\section{The conductivity of a flat vapour core, inferred from two chambers}

The temperature difference across a vapour chamber contains a drop along the vapour core and a drop through the walls and wicks. The two parts depend differently on the thickness of the core, so readings on two chambers can separate them. Two saturation pressures then give the latent heat and the viscosity of the vapour.

\subsection*{Model and data}

Two flat chambers, $a$ and $b$, have the same width $w$ and transport length $L$ and differ in the gap $d$ between their wick surfaces. A heat load $Q$ enters by evaporation at $x=0$ and leaves by condensation at $x=L$. The liquid returns through the wicks. The model has five premises.

\begin{enumerate}
\item The vapour is a saturated ideal gas, $p=\rho_v R_s T$, with $R_s=k_B/m$, molecular mass $m$ and absolute temperature $T$. The latent heat per unit mass $h_{fg}$ and the viscosity $\mu_v$ are constants. The specific volume of the liquid is set to zero.
\item The flow is steady, laminar and fully developed, without inertia and without slip at the wick surfaces. The side edges are ignored, and $p$ and $T$ are uniform over a cross-section.
\item Between the ends the whole load travels as latent heat.
\item Walls, wicks and phase change at the two ends add a series resistance $R_0$, the same in both chambers.
\item The mean of the two end temperatures of the vapour is $T_0$, and the transport coefficient of the core is evaluated at $T_0$.
\end{enumerate}

The fluid is a model with the molecular mass of methanol, $m=32.04$ amu. The readings below are made for the exercise and rounded as data are, so the inferred parameters belong to the model and are not measured properties of methanol. The conditions are $T_0=300$ K, $Q=5$ W, $w=20$ mm and $L=50$ mm. The symbol $\theta$ denotes the temperature difference between the outer walls of evaporator and condenser.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Reading & Standard error\\
\hline
Saturation pressure $p_1$ at $T_1=290$ K & $11.1$ kPa & $s_p=0.1$ kPa\\
Saturation pressure $p_2$ at $T_2=310$ K & $30.1$ kPa & $s_p$\\
Gap $d_a$ & $0.300$ mm & $s_d=0.003$ mm\\
Gap $d_b$ & $0.150$ mm & $s_d$\\
Temperature difference $\theta_a$ & $1.22$ K & $s_\theta=0.02$ K\\
Temperature difference $\theta_b$ & $2.73$ K & $s_\theta$\\
\hline
\end{tabular}
\end{center}

The six errors are independent, and the other given quantities are taken as free of error. The problem is to find $h_{fg}$, the saturation pressure $p_0$ at $T_0$, $R_0$, $\mu_v$ and the effective conductivity $k_a$ of the core of chamber $a$, each with its standard error.

\subsection*{The forward problem}

With $y$ measured across the gap, the velocity obeys $\mu_v\,\partial^2u/\partial y^2=dp/dx$ and vanishes at $y=0$ and $y=d$. The velocity and the mass flow are those of plane Poiseuille flow,
\begin{equation}
u=-\frac{y(d-y)}{2\mu_v}\frac{dp}{dx},\qquad
\dot m=\rho_v w\int_0^d u\,dy=-\frac{\rho_v w d^3}{12\mu_v}\frac{dp}{dx}.
\label{eq:flow}
\end{equation}
Saturation ties pressure to temperature through the Clapeyron equation, which for zero liquid volume reads
\begin{equation}
\frac{dp}{dT}=\frac{\rho_v h_{fg}}{T}.
\label{eq:clap}
\end{equation}
Vapour and liquid pass a cross-section with equal and opposite mass flows, so $Q=\dot m h_{fg}$. Equations~\eqref{eq:flow} and \eqref{eq:clap} then give Fourier's law for the vapour cross-section $wd$:
\begin{equation}
Q=-k_v\,wd\,\frac{dT}{dx},\qquad
k_v=\frac{\rho_v^2h_{fg}^2d^2}{12\mu_vT}.
\label{eq:kv}
\end{equation}
Inserting the gas law in Eq.~\eqref{eq:clap} and integrating gives the saturation curve,
\begin{equation}
p(T)=p_0\exp\left[\frac{h_{fg}}{R_s}\left(\frac1{T_0}-\frac1T\right)\right].
\label{eq:sat}
\end{equation}
With $\rho_0=p_0/(R_sT_0)$, premises 4 and 5 give
\begin{equation}
\theta=QR_0+\theta_v,\qquad
\theta_v=\frac{QL}{k_vwd}=\frac{12\mu_vT_0LQ}{\rho_0^2h_{fg}^2\,wd^3}.
\label{eq:theta}
\end{equation}
Both terms are proportional to $Q$, so varying the load on one chamber cannot separate them. The fluid enters $\theta_v$ through the single combination $\rho_0^2h_{fg}^2/\mu_v$, so the viscosity cannot be found without the pressure readings.

\subsection*{Inversion}

By Eq.~\eqref{eq:sat}, $\ln p$ is linear in $1/T$. Define
\begin{equation}
\ell=\ln\frac{p_2}{p_1},\qquad
\beta=\frac{1/T_1-1/T_0}{1/T_1-1/T_2}.
\end{equation}
The line through the two pressure readings gives
\begin{equation}
h_{fg}=\frac{R_s\,\ell}{1/T_1-1/T_2},\qquad
p_0=p_1^{1-\beta}p_2^{\beta}.
\label{eq:hp}
\end{equation}
Here $\ell=0.998$ and $\beta=0.517$, so that $h_{fg}=1164$ kJ/kg, $p_0=18.6$ kPa and $\rho_0=0.239$ kg/m$^3$.

Let $r=(d_a/d_b)^3$, here $8$. By Eq.~\eqref{eq:theta} the vapour drop in chamber $b$ is $r$ times the drop $\theta_{va}$ in chamber $a$. Subtracting the two readings removes $R_0$:
\begin{equation}
\theta_{va}=\frac{\theta_b-\theta_a}{r-1},\qquad
R_0=\frac{\theta_a-\theta_{va}}{Q}.
\label{eq:split}
\end{equation}
Equations~\eqref{eq:theta} and \eqref{eq:kv} complete the inversion,
\begin{equation}
k_a=\frac{QL}{wd_a\theta_{va}},\qquad
\mu_v=\frac{\rho_0^2h_{fg}^2d_a^2}{12T_0k_a}.
\label{eq:kmu}
\end{equation}
The values are $\theta_{va}=0.216$ K, $R_0=0.201$ K/W, $k_a=193$ kW/(m\,K) and $\mu_v=10.0$ $\mu$Pa\,s. The core accounts for $18$\,\% of $\theta_a$. Assigning all of $\theta_a$ to the vapour would underestimate $k_a$ by a factor of $5.7$.

Premise 5 can now be checked. Integrating Eq.~\eqref{eq:kv} along the core with a variable coefficient replaces $k_v(T_0)$ by the mean of $k_v\propto p(T)^2/T^3$ over the temperature interval of the vapour. In chamber $b$ this interval is centred on $T_0$ and has the width $r\theta_{va}=1.73$ K. Quadrature with Eq.~\eqref{eq:sat} gives a mean that exceeds $k_v(T_0)$ by $0.092$\,\%. This corresponds to $0.0016$ K of the vapour drop, less than a tenth of $s_\theta$.

\subsection*{Propagation of errors}

Errors are carried to first order, and $\delta$ denotes a small change. Equation~\eqref{eq:hp} gives
\begin{equation}
\delta\ln h_{fg}=\frac{\delta\ln p_2-\delta\ln p_1}{\ell},\qquad
\delta\ln p_0=(1-\beta)\,\delta\ln p_1+\beta\,\delta\ln p_2.
\label{eq:dhp}
\end{equation}
Since $\delta r=3r(\delta\ln d_a-\delta\ln d_b)$, Eqs.~\eqref{eq:split} and \eqref{eq:kmu} give
\begin{equation}
\delta\ln k_a=-\frac{\delta\theta_b-\delta\theta_a}{\theta_b-\theta_a}
+\frac{2r+1}{r-1}\,\delta\ln d_a-\frac{3r}{r-1}\,\delta\ln d_b
\label{eq:dk}
\end{equation}
and
\begin{equation}
\delta R_0=\frac{r\,\delta\theta_a-\delta\theta_b+3r\theta_{va}(\delta\ln d_a-\delta\ln d_b)}{(r-1)Q}.
\label{eq:dR}
\end{equation}
For the viscosity, $\delta\ln\mu_v=2\,\delta\ln p_0+2\,\delta\ln h_{fg}+2\,\delta\ln d_a-\delta\ln k_a$. These four terms share readings and are correlated, so they must be reduced to the independent readings before they are squared:
\begin{equation}
\begin{split}
\delta\ln\mu_v={}&2\left(1-\beta-\frac1\ell\right)\delta\ln p_1
+2\left(\beta+\frac1\ell\right)\delta\ln p_2\\
&+\frac{\delta\theta_b-\delta\theta_a}{\theta_b-\theta_a}
-\frac{3}{r-1}\,\delta\ln d_a+\frac{3r}{r-1}\,\delta\ln d_b.
\end{split}
\label{eq:dmu}
\end{equation}
The table lists the changes produced by raising one reading by its standard error. The relative standard error of each result is the root of the sum of the squares in its column.

\begin{center}
\begin{tabular}{lrr}
\hline
Reading raised & $\delta\ln k_a$ (\%) & $\delta\ln\mu_v$ (\%)\\
\hline
$p_1$ & $0$ & $-0.9$\\
$p_2$ & $0$ & $1.0$\\
$\theta_a$ & $1.3$ & $-1.3$\\
$\theta_b$ & $-1.3$ & $1.3$\\
$d_a$ & $2.4$ & $-0.4$\\
$d_b$ & $-6.9$ & $6.9$\\
\hline
Standard error & $7.5$ & $7.3$\\
\hline
\end{tabular}
\end{center}

Treating Eqs.~\eqref{eq:dhp} and \eqref{eq:dR} in the same way gives the solution
\begin{equation}
\begin{aligned}
h_{fg}&=(1164\pm 11)\ \mathrm{kJ/kg},\\
p_0&=(18.59\pm 0.09)\ \mathrm{kPa},\\
R_0&=(0.201\pm 0.006)\ \mathrm{K/W},\\
k_a&=(193\pm 15)\ \mathrm{kW/(m\,K)},\\
\mu_v&=(10.0\pm 0.7)\ \mu\mathrm{Pa\,s}.
\end{aligned}
\end{equation}
The thinner gap supplies $89$\,\% of the variance of $\mu_v$. It is also the largest source of error in $k_a$, although $k_a$ is a property of the other chamber.

\subsection*{Choice of the second gap}

A thinner second gap increases the signal $\theta_b-\theta_a=(r-1)\theta_{va}$, but it also increases the relative error $s_d/d_b=r^{1/3}s_d/d_a$. Keep chamber $a$ and the standard errors of the readings fixed, and let $r>1$ vary. By Eq.~\eqref{eq:dmu}, the temperature and gap readings contribute to the relative variance of $\mu_v$ the amount
\begin{equation}
V(r)=\frac{2(s_\theta/\theta_{va})^2+9(s_d/d_a)^2\,(r^{8/3}+1)}{(r-1)^2}.
\end{equation}
This diverges both for $r\to1$ and for $r\to\infty$. The condition $dV/dr=0$ is
\begin{equation}
r^{5/3}(r-4)=3+\frac23\left(\frac{s_\theta\,d_a}{\theta_{va}\,s_d}\right)^2.
\end{equation}
The left side is negative for $r<4$ and rises monotonically for $r>4$, so $V$ has a single minimum, and it lies above $r=4$. For the present data it is at $r=6.6$, or $d_b=0.16$ mm. With the pressure terms included, this choice lowers the standard error of $\mu_v$ from $7.25$\,\% to $7.19$\,\%. Halving $s_d$ with the original gaps gives the larger improvement, to $4.15$\,\%.

The minimum of $V(r)$ is shallow, as the plot of the relative standard error of $\mu_v$ against $r$ shows for fixed $d_a=0.300$ mm and $\theta_{va}=0.216$ K. The part due to the temperature readings falls steadily with $r$, while the part due to the gap readings passes through a minimum and then rises slowly, so the total hardly changes between the optimum $r=6.6$ and the present $r=8$. The gap readings dominate there, which is why halving $s_d$ lowers the error far more than any other choice of $d_b$ can.

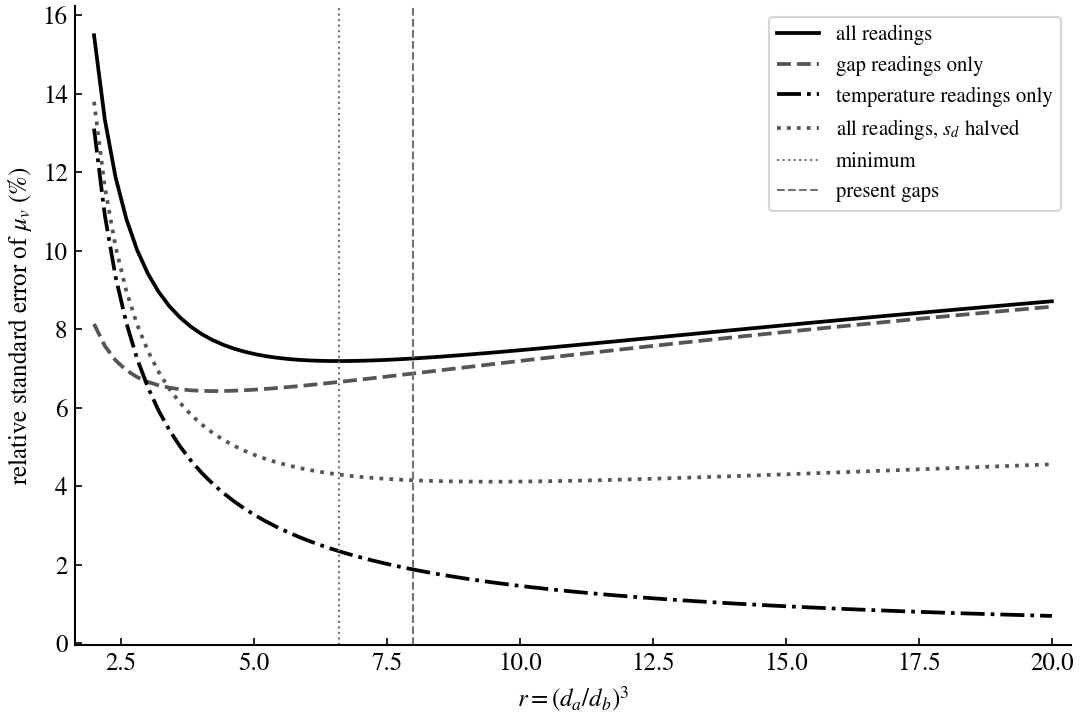

